# Appendix: Berry phase as a flux of curvature in a two-state Cooper-pair pump

## A.1 General statement

Let $H(\mathbf R)$ be a Hermitian matrix of finite dimension that depends smoothly on three real parameters $\mathbf R$, treated as right-handed Cartesian coordinates. Its orthonormal eigenvectors are $|n\rangle$, its eigenvalues are $E_n$, and states evolve by $i\hbar\,\partial_t|\psi\rangle=H|\psi\rangle$. Let $\mathbf R$ traverse a closed curve $C$ on which level $n$ is nondegenerate. By the adiabatic theorem, in the limit of slow traversal a state prepared in $|n\rangle$ returns multiplied by $\exp(-i\int E_n\,dt/\hbar+i\gamma_n)$, with the Berry phase

$$
\gamma_n=\oint_C\mathbf A_n\cdot d\mathbf R,\qquad \mathbf A_n=i\langle n|\nabla n\rangle . \tag{A1}
$$

The eigenvector is chosen smooth and single valued along $C$, and its normalisation makes $\mathbf A_n$ real. A change of gauge $|n\rangle\to e^{i\lambda}|n\rangle$ gives $\mathbf A_n\to\mathbf A_n-\nabla\lambda$. Since $\lambda$ may advance by a multiple of $2\pi$ around $C$, the phase $\gamma_n$ is defined modulo $2\pi$.

Let $S$ be a surface with boundary $C$, oriented by the right-hand rule, on which level $n$ stays nondegenerate. In a gauge that is smooth on $S$, Stokes's theorem gives

$$
\gamma_n=\int_S\mathbf B_n\cdot d\mathbf S \pmod{2\pi},\qquad
\mathbf B_n=\nabla\times\mathbf A_n=-\operatorname{Im}\,\langle\nabla n|\times|\nabla n\rangle . \tag{A2}
$$

Differentiating $H|n\rangle=E_n|n\rangle$ and projecting on $\langle m|$ with $m\ne n$ yields

$$
\langle m|\nabla n\rangle=\frac{\langle m|\nabla H|n\rangle}{E_n-E_m}. \tag{A3}
$$

Now insert $\sum_m|m\rangle\langle m|=1$ between the two factors in (A2). The term $m=n$ is $\mathbf A_n\times\mathbf A_n=0$, and the others give the sum over states

$$
\mathbf B_n=-\operatorname{Im}\sum_{m\ne n}\frac{\langle n|\nabla H|m\rangle\times\langle m|\nabla H|n\rangle}{(E_n-E_m)^2}. \tag{A4}
$$

The curvature $\mathbf B_n$ has three properties.

1. It is gauge invariant, because each eigenvector in a term of (A4) appears once as a bra and once as a ket.
2. It obeys $\nabla\cdot\mathbf B_n=0$ wherever level $n$ is nondegenerate, because near such a point it is the curl of a smooth field.
3. Where all levels are nondegenerate, $\sum_n\mathbf B_n=0$. Exchanging $n$ and $m$ reverses the cross product and preserves the denominator, so the terms cancel in pairs.

## A.2 The two-state pump

Two levels are the fewest for which the sum (A4) contains a term. Consider a superconducting island joined to a left and a right lead by Josephson junctions with tunable energies $E_L$ and $E_R$. The model keeps two island states, $|0\rangle$ and $|1\rangle$, with zero and one excess Cooper pair, and has no quasiparticles or dissipation. The phase difference $\varphi$ between the leads is a classical parameter. With $\hat N=|1\rangle\langle1|$, the gate charge $N_g$ in units of the pair charge, and the charging energy $E_C$ of one pair,

$$
H=E_C(\hat N-N_g)^2-\tfrac12\left[(E_L+E_Re^{i\varphi})\,|0\rangle\langle1|+\text{h.c.}\right].
$$

The sign of $\varphi$ is fixed by the convention that $e^{i\varphi}|0\rangle\langle1|$ moves a pair from the island into the right lead.

Hold $E_J=E_L+E_R$ constant and define

$$
z=\frac{E_C(2N_g-1)}{E_J},\qquad s=\frac{E_R}{E_J},\qquad w=1-s+se^{i\varphi}.
$$

The parameter space is $\mathbf R=(z,s,\varphi)$, in this order, with $0\le s\le1$. A multiple of the identity that is independent of $\varphi$ changes neither the eigenvectors nor the current defined below. Dropping such a term, we have in the ordered basis $(|1\rangle,|0\rangle)$

$$
H=-\frac{E_J}{2}\begin{pmatrix}z&w^*\\ w&-z\end{pmatrix}=-\frac{E_J}{2}\,\mathbf b\cdot\boldsymbol\sigma,\qquad
\mathbf b=(1-s+s\cos\varphi,\ s\sin\varphi,\ z), \tag{A5}
$$

where $\boldsymbol\sigma$ denotes the Pauli matrices. The eigenvalues are $E_\pm=\pm E_Jr/2$, with

$$
r^2=z^2+\rho^2,\qquad \rho^2=|w|^2=1-4s(1-s)\sin^2\frac{\varphi}{2}. \tag{A6}
$$

In each period of $\varphi$ the levels touch at one point, $\mathbf R_*=(0,\tfrac12,\pi)$. There the two charge states have equal charging energy and the two tunnelling amplitudes cancel.

## A.3 The curvature by two routes

**Sum over states.** The projectors on the two levels are $P_\mp=(1\pm\mathbf b\cdot\boldsymbol\sigma/r)/2$. The product of matrix elements in (A4) is a trace that contains no eigenvector phases,

$$
\langle-|\partial_iH|+\rangle\langle+|\partial_jH|-\rangle=\operatorname{tr}(P_-\,\partial_iH\,P_+\,\partial_jH).
$$

By the Pauli algebra its imaginary part is $(E_J^2/4r)\,\mathbf b\cdot(\partial_i\mathbf b\times\partial_j\mathbf b)$. The cross product in (A4) supplies a factor 2 and the denominator is $E_J^2r^2$. For $(i,j,k)$ a cyclic permutation of $(z,s,\varphi)$, the lower level therefore has

$$
B_{-,k}=-\frac{\mathbf b\cdot(\partial_i\mathbf b\times\partial_j\mathbf b)}{2r^3}.
$$

The derivatives are $\partial_z\mathbf b=(0,0,1)$, $\partial_s\mathbf b=(\cos\varphi-1,\sin\varphi,0)$ and $\partial_\varphi\mathbf b=(-s\sin\varphi,s\cos\varphi,0)$. With the abbreviations $p=s[s+(1-s)\cos\varphi]$ and $q=s(1-\cos\varphi)$,

$$
\mathbf B_-\equiv(B_z,B_s,B_\varphi)=\frac{(-zq,\ -p,\ \sin\varphi)}{2r^3}. \tag{A7}
$$

For the upper level the two projectors are exchanged, which reverses the imaginary part of the trace. Hence $\mathbf B_+=-\mathbf B_-$, which is the sum rule.

The divergence follows from two identities,

$$
\partial_sp-\cos\varphi=2q,\qquad p\,\partial_s\rho^2-\sin\varphi\,\partial_\varphi\rho^2=2q\rho^2. \tag{A8}
$$

For the numerator $\mathbf V=(-zq,-p,\sin\varphi)$ they give $\nabla\cdot\mathbf V=-3q$ and $\mathbf V\cdot\nabla r^2=-2qr^2$. Thus $\nabla\cdot\mathbf B_-=(-3q+3q)/2r^3=0$ for $r\neq0$.

**Curl of the connection.** A normalised lower eigenvector of (A5) and its connection are

$$
|-\rangle=\frac{1}{\sqrt{2r(r+z)}}\begin{pmatrix}r+z\\ w\end{pmatrix},\qquad
\mathbf A_-=-\frac{(0,\ \sin\varphi,\ p)}{2r(r+z)}. \tag{A9}
$$

This gauge is smooth except on the half-line $s=\tfrac12$, $\varphi=\pi$, $z\le0$, where $r+z=0$. Because $\partial_z[r(r+z)]^{-1}=-r^{-3}$, the $s$ and $\varphi$ components of the curl are $-p/2r^3$ and $\sin\varphi/2r^3$. With (A8) the $z$ component reduces to $-zq/2r^3$. The curl of (A9) thus equals the sum over states (A7).

## A.4 Line integral and flux for a pumping cycle

At fixed $\varphi$, let $C$ be the rectangle $|z|\le Z$, $0\le s\le1$ with $Z>0$, traversed counterclockwise in the $(z,s)$ plane:

1. With the left junction open ($s=0$), the gate raises $z$ from $-Z$ to $Z$.
2. At $z=Z$, the coupling is shifted to the right junction, $s:0\to1$.
3. With the right junction open ($s=1$), the gate lowers $z$ to $-Z$.
4. At $z=-Z$, the coupling is shifted back, $s:1\to0$.

By (A6) the gap is at least $E_J$ on sides 1 and 3 and at least $ZE_J$ on sides 2 and 4. The levels are therefore nondegenerate on $C$ for every $\varphi$.

Take $0<\varphi<\pi$ and write $r_Z=\sqrt{Z^2+\rho^2}$. Sides 1 and 3 contribute nothing to (A1), since $\mathbf A_-$ has no $z$ component. Sides 2 and 4 give

$$
\oint_C\mathbf A_-\cdot d\mathbf R=\int_0^1\frac{\sin\varphi}{2r_Z}\left[\frac1{r_Z-Z}-\frac1{r_Z+Z}\right]ds=\int_0^1\frac{Z\sin\varphi}{\rho^2r_Z}\,ds. \tag{A10}
$$

Let $S$ be the flat rectangle, with its normal along increasing $\varphi$. Using $\int dz/r^3=z/(\rho^2r)$, the flux is

$$
\int_S\mathbf B_-\cdot d\mathbf S=\int_0^1ds\int_{-Z}^{Z}dz\,\frac{\sin\varphi}{2r^3}=\int_0^1\frac{Z\sin\varphi}{\rho^2r_Z}\,ds. \tag{A11}
$$

The two expressions coincide, as (A2) requires.

To evaluate them, put $a=\cos(\varphi/2)$ and $u=(2s-1)\sin(\varphi/2)$. Then $\rho^2=a^2+u^2$ and $\sin\varphi\,ds=a\,du$, and the antiderivative is $\arctan[Zu/(a\,r_Z)]$. At the limits $u=\pm\sin(\varphi/2)$ one has $\rho=1$, so

$$
\gamma_-(\varphi)=2\arctan\left(\kappa\tan\frac\varphi2\right),\qquad \kappa=\frac{Z}{\sqrt{1+Z^2}}. \tag{A12}
$$

The flux and this expression are both odd and $2\pi$-periodic in $\varphi$. With the principal branch of the arctangent, (A12) therefore holds whenever $S$ avoids the degeneracy. As $\varphi$ increases through $\pi$, the point $\mathbf R_*$ crosses $S$ and the flux jumps from $\pi$ to $-\pi$. The factor $e^{i\gamma_-}$ is continuous and equals $-1$ at $\varphi=\pi$.

## A.5 Pumped charge and the choice of surface

Let $H_R$ be the part of $H$ proportional to $E_R$. The rate at which pairs leave the island through the right junction is the operator

$$
\hat J=-\frac{i}{\hbar}[H_R,\hat N]=-\frac1\hbar\,\partial_\varphi H .
$$

Assume that the cycle starts at a corner in the lower level, and that the velocity $\dot{\mathbf R}$ is smooth in time and vanishes at the corners. To first order in the velocity, the Schrödinger equation and (A3) give, up to an overall phase,

$$
|\psi\rangle=|-\rangle-i\hbar\,\frac{\langle+|\dot H|-\rangle}{(E_+-E_-)^2}\,|+\rangle .
$$

The cross terms in the expectation value of $\hat J$ have the form of (A4), so that

$$
\langle\hat J\rangle=-\frac1\hbar\,\partial_\varphi E_-+B_s\,\dot z-B_z\,\dot s .
$$

The first term is the supercurrent. Its time integral is unchanged when the cycle is run backwards. The remaining terms change sign under this reversal and define the number of pairs pumped per cycle,

$$
\nu=\oint_C(B_s\,dz-B_z\,ds). \tag{A13}
$$

Side 1 contributes nothing, because $p=0$ there. Side 3 has $p=\rho=1$ and contributes $\kappa$. This equals the fall of the island occupation $\langle\hat N\rangle=(1+z/r)/2$ along that side, as charge conservation demands with the left junction closed.

Sides 2 and 4 together give $Z(1-\cos\varphi)\int_0^1s\,ds/r_Z^3$. Since $r_Z$ is symmetric under $s\to1-s$, the factor $s$ may be replaced by $\tfrac12$, and this contribution becomes $\kappa\sin^2(\varphi/2)/(Z^2+a^2)$. The sum is

$$
\nu(\varphi)=\frac{Z\sqrt{1+Z^2}}{Z^2+\cos^2(\varphi/2)}=\frac{d\gamma_-}{d\varphi}. \tag{A14}
$$

The last equality, valid away from the jump, is verified by differentiating (A12). It also follows from the vanishing divergence: $\partial_\varphi B_\varphi=-\partial_zB_z-\partial_sB_s$, and Green's theorem turns the integral of the right side over $S$ into (A13).

The pumped number ranges from $\kappa$ at $\varphi=0$ to $1/\kappa$ at $\varphi=\pi$, and for large $Z$ it is $1-\cos\varphi/(2Z^2)+O(Z^{-4})$. The phase (A12) rises by $\pi$ on each of the intervals $(0,\pi)$ and $(\pi,2\pi)$, so for every $Z>0$

$$
\frac1{2\pi}\int_0^{2\pi}\nu\,d\varphi=1. \tag{A15}
$$

This integer measures the flux that emerges from the degeneracy. For $0<\varphi<\pi$, span $C$ by a second surface $S'$, made of the wall swept out by $C$ as the phase runs from $\varphi$ to $2\pi$ and of the flat cap at $2\pi$. The cap carries no flux, because $B_\varphi=0$ on it. The outward flux through the wall per unit phase is $\oint_C(B_z\,ds-B_s\,dz)=-\nu$. Therefore

$$
\int_{S'}\mathbf B_-\cdot d\mathbf S=-\int_\varphi^{2\pi}\nu(\varphi')\,d\varphi'=\gamma_-(\varphi)-2\pi. \tag{A16}
$$

The surface $S'$ and the reversed surface $S$ together enclose $\mathbf R_*$, and their total outward flux is $-2\pi$. The singular half-line of (A9) pierces $S'$, so Stokes's theorem on $S'$ requires a different gauge. Both surfaces give the same $e^{i\gamma_-}$, which shows why (A2) is an equality modulo $2\pi$.

By the sum rule, the upper level acquires the phase $-\gamma_-$ and pumps $-\nu$ pairs. An incoherent mixture with equal weights in the two levels has no pumped charge.

## A.6 Numerical values

Take the assumed model parameters $E_C=$ 0.4 meV and $E_J=$ 0.04 meV, and sweep the gate charge by $\pm$0.1 about $N_g=\tfrac12$. Then $Z=$ 2 and $\kappa=$ 0.8944, and the smallest gap on $C$ is $E_J$.

In the table, the line integral (A10), the double integral (A11), the integral in (A16) and the contour integral (A13) are evaluated by numerical quadrature. Phases are in radians.

| Quantity | $\varphi=\pi/4$ | $\varphi=\pi/2$ | $\varphi=3\pi/4$ |
|---|---|---|---|
| Line integral of $\mathbf A_-$ around $C$ | 0.7096 | 1.4595 | 2.2742 |
| Flux of $\mathbf B_-$ through $S$ | 0.7096 | 1.4595 | 2.2742 |
| $\gamma_-$ from (A12) | 0.7096 | 1.4595 | 2.2742 |
| Flux of $\mathbf B_-$ through $S'$ | -5.5736 | -4.8237 | -4.0090 |
| $\nu$ from (A13) | 0.9214 | 0.9938 | 1.0785 |
| $\nu$ from (A14) | 0.9214 | 0.9938 | 1.0785 |

The first three rows agree, and the fourth lies $2\pi$ below them. The pumped number varies between 0.8944 and 1.118 pairs per cycle as the phase goes from $0$ to $\pi$.

A peak of height $1/\kappa$ at $\varphi=\pi$ marks the pumped number, and it grows and narrows as the gate sweep is reduced. The curves show $\nu(\varphi)$ from (A14) at the same $E_C$ and $E_J$ for sweeps of $\pm$0.1, $\pm$0.05 and $\pm$0.025, which give $Z=$ 2, 1 and 0.5. In each case the excess near $\varphi=\pi$ balances the deficit near $0$ and $2\pi$, so the average is one pair per cycle, as (A15) requires.

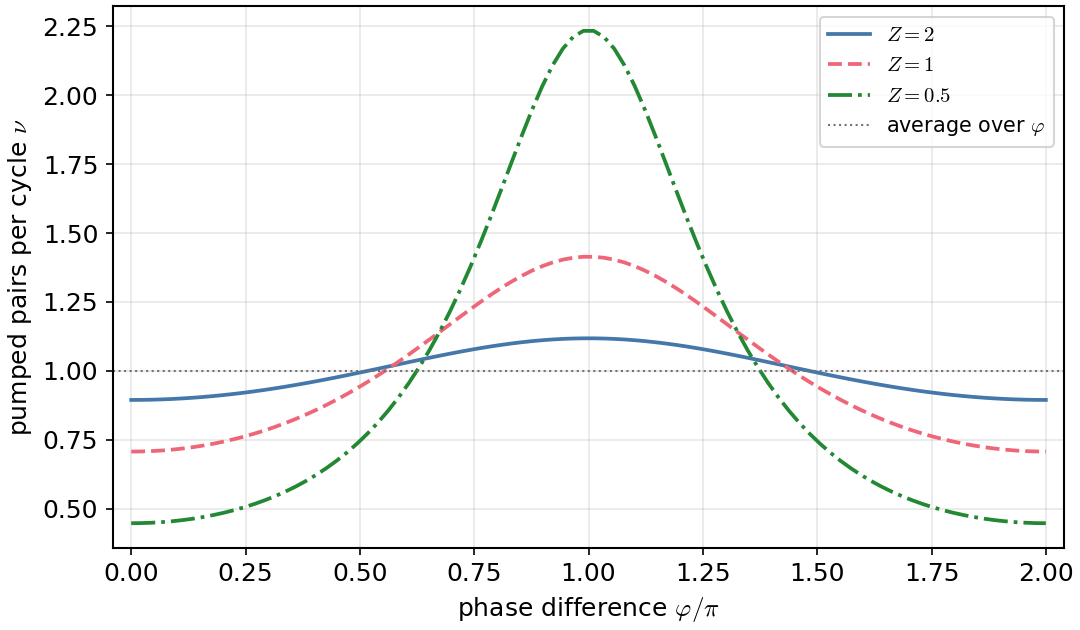

At a repetition frequency $f=$ 10 MHz, for which $2\pi\hbar f/E_J=$ 0.0010, the first-order pumped current has the magnitude $2ef\nu$, with $e$ the elementary charge. It is 3.18 pA at $\varphi=\pi/2$. By (A15) its average over the phase is $2ef=$ 3.20 pA, independent of $E_C$, $E_J$ and the amplitude of the gate sweep.